# Nonuniform gaps and the cubic error of a capacitive half-bridge

## The bridge with uniform gaps

A differential accelerometer has a moving electrode between two fixed plates driven at $+V_s$ and $-V_s$. Each gap has width $d$, facing area $A$ and permittivity $\varepsilon$, and $C_0=\varepsilon A/d$. The electrode moves rigidly by $x$ towards the positive plate, and $u=x/d$. It forms the centre node, which we take to carry zero net charge and to have a constant parasitic capacitance $C_p$ to ground. Fringing fields are left out.

With $C_1$ and $C_2$ the capacitances to the positive and negative plates, charge balance gives

$$V_\text{out}=V_s\,\frac{C_1-C_2}{C_1+C_2+C_p}.\tag{1}$$

For uniform gaps, $C_{1,2}=C_0/(1\mp u)$, so

$$V_\text{out}=V_s\,\frac{2C_0u}{2C_0+C_p(1-u^2)}.\tag{2}$$

Define the gain $G$ and the cubic coefficient $\kappa$ by

$$V_\text{out}=V_s\,G\,u\left[1+\kappa u^2+O(u^4)\right],$$

so that $\kappa u^2$ is the relative cubic error. Expanding (2) gives

$$G=1-p,\qquad \kappa=p,\qquad p=\frac{C_p}{2C_0+C_p}.$$

For $C_p=0$, equation (2) reduces to the straight line $V_\text{out}=V_su$.

## Where uniformity enters

The form $C_0/(1\mp u)$ assumes that the gap has one width across the whole electrode face. The sum and the difference of $C_1$ and $C_2$ then share the factor $1/(1-u^2)$, which cancels in (1) when $C_p=0$.

Now drop that assumption. Let the local rest gap be $d(1+\delta)$, where $\delta$ varies over the face and has the same profile on both sides. Angle brackets denote area averages. We take $d$ as the mean gap, so $\langle\delta\rangle=0$, and write $\sigma^2=\langle\delta^2\rangle$. The definitions of $C_0$, $u$ and $p$ use this mean gap.

We treat each patch of the face as a parallel-plate capacitor and require $|u|<1+\delta$ everywhere, so that the electrodes do not touch. The patches add in parallel, $C_{1,2}=C_0\langle 1/(1+\delta\mp u)\rangle$, and therefore

$$C_1-C_2=2C_0\left\langle\frac{u}{(1+\delta)^2-u^2}\right\rangle,\qquad C_1+C_2=2C_0\left\langle\frac{1+\delta}{(1+\delta)^2-u^2}\right\rangle.$$

Each patch has its own denominator, and the two averages weight the patches differently. The common factor is lost.

## The first correction

Introduce the moments $m_k=\langle(1+\delta)^{-k}\rangle$; the rest capacitance is now $C_0m_1$. Expanding in $u$,

$$C_1-C_2=2C_0(m_2u+m_4u^3+\dots),\qquad C_1+C_2=2C_0(m_1+m_3u^2+\dots).$$

Inserting these series in (1) gives

$$G=\frac{2C_0m_2}{2C_0m_1+C_p},\qquad \kappa=\frac{m_4}{m_2}-\frac{2C_0m_3}{2C_0m_1+C_p}.\tag{3}$$

To second order in $\delta$, the binomial series gives $m_k\simeq1+\tfrac12k(k+1)\sigma^2$. The first term of $\kappa$ becomes $1+7\sigma^2$, and the second becomes

$$\frac{(1-p)(1+6\sigma^2)}{1+(1-p)\sigma^2}\simeq(1-p)\left[1+(5+p)\sigma^2\right].$$

Subtracting, and expanding $G$ in the same way, we obtain the first correction:

$$\boxed{\kappa\simeq p+(2+4p+p^2)\,\sigma^2},\qquad G\simeq(1-p)\left[1+(2+p)\sigma^2\right].\tag{4}$$

At this order the gap profile enters through its variance, and the correction has the same sign as the parasitic error. A cubic coefficient of $2\sigma^2$ remains at $C_p=0$.

The sign of this remainder does not depend on $\delta$ being small. At $C_p=0$, equation (3) gives $\kappa=(m_1m_4-m_2m_3)/(m_1m_2)$. Let $w$ and $v$ be the values of $1/(1+\delta)$ at two points of the face. Averaging over both points independently,

$$m_1m_4-m_2m_3=\tfrac12\left\langle wv(w+v)(w-v)^2\right\rangle,$$

which is positive for any nonuniform gap.

## Size in a CMOS-MEMS stack

Consider sense fingers etched from a monolithic CMOS-MEMS metal-oxide stack, with $C_p$ = 100 fF. Our model treats each finger face as a continuous conductor with a straight taper. Its assumed parameters are $C_0$ = 100 fF, a mean gap $d$ = 1000 nm, and a setback $b$ = 200 nm of each sidewall from bottom to top. The numbers below belong to this model.

The gap widens from $d-b$ to $d+b$, so $\delta$ is spread evenly between $-a$ and $a$, with $a=b/d$ = 0.20. Hence $\sigma^2=a^2/3$ = 0.0133. The averages integrate to

$$C_{1,2}=\frac{C_0}{a}\operatorname{artanh}\frac{a}{1\mp u},\tag{5}$$

$$m_1=\frac{\operatorname{artanh}a}{a},\quad m_2=\frac{1}{1-a^2},\quad m_3=\frac{1}{(1-a^2)^2},\quad m_4=\frac{1+a^2/3}{(1-a^2)^3}.$$

The table compares the three descriptions at the same area and mean gap. The error is evaluated at $x$ = 100 nm, or $u$ = 0.10.

| Quantity | Uniform gap, (2) | First correction, (4) | Full moments, (3) |
|---|---|---|---|
| Gain $G$ | 0.667 | 0.687 | 0.688 |
| Cubic coefficient $\kappa$ | 0.333 | 0.379 | 0.383 |
| Error $\kappa u^2$ (%) | 0.333 | 0.379 | 0.383 |
| $\kappa$ with $C_p=0$ | 0 | 0.0267 | 0.0291 |

The first correction raises the cubic error by 13.8 % of its uniform-gap value and accounts for 93 % of the shift given by the full moments. Inserting (5) directly in (1), with no expansion in $u$, gives a relative departure of 0.385 % from the line $V_sGu$.

A scale-factor calibration absorbs the change in $G$ but leaves the relative error $\kappa u^2$ unchanged. By (3), $\kappa$ falls monotonically as $C_p$ is reduced, down to the value in the last row. Removing the entire 100 fF therefore lowers the cubic error of the tapered bridge by a factor of 13.2, whereas with uniform gaps it would remove the error altogether.

The cubic coefficient $\kappa$ is plotted against $C_p$ for the three descriptions, with $C_0$ = 100 fF and $a$ = 0.20 held fixed. At large $C_p$ the parasitic term dominates and the curves run close together. Below $C_p\simeq4\sigma^2C_0$ = 5.3 fF the taper contributes more than the parasitic capacitance: the uniform-gap result keeps falling in proportion to $C_p$, while the full result levels off towards 0.0291 and the first correction towards $2\sigma^2$ = 0.0267.

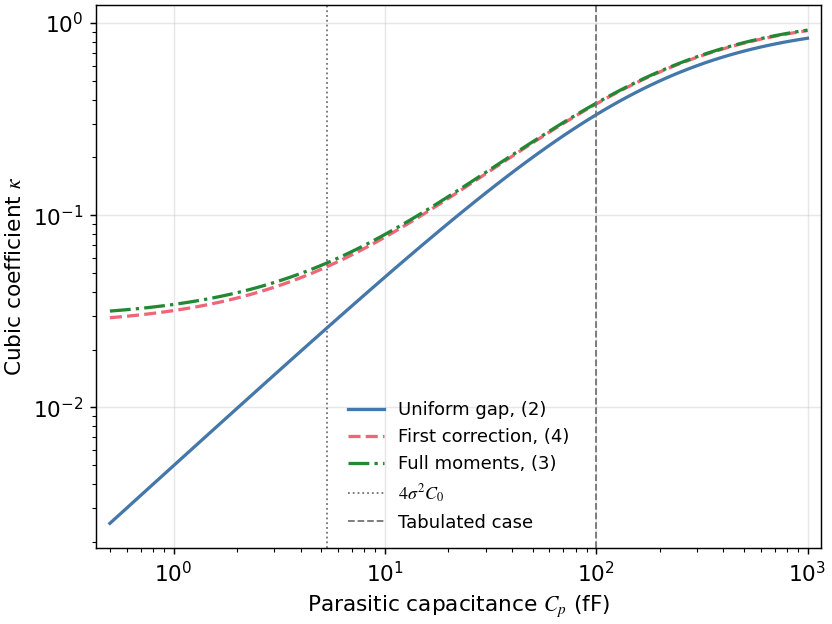

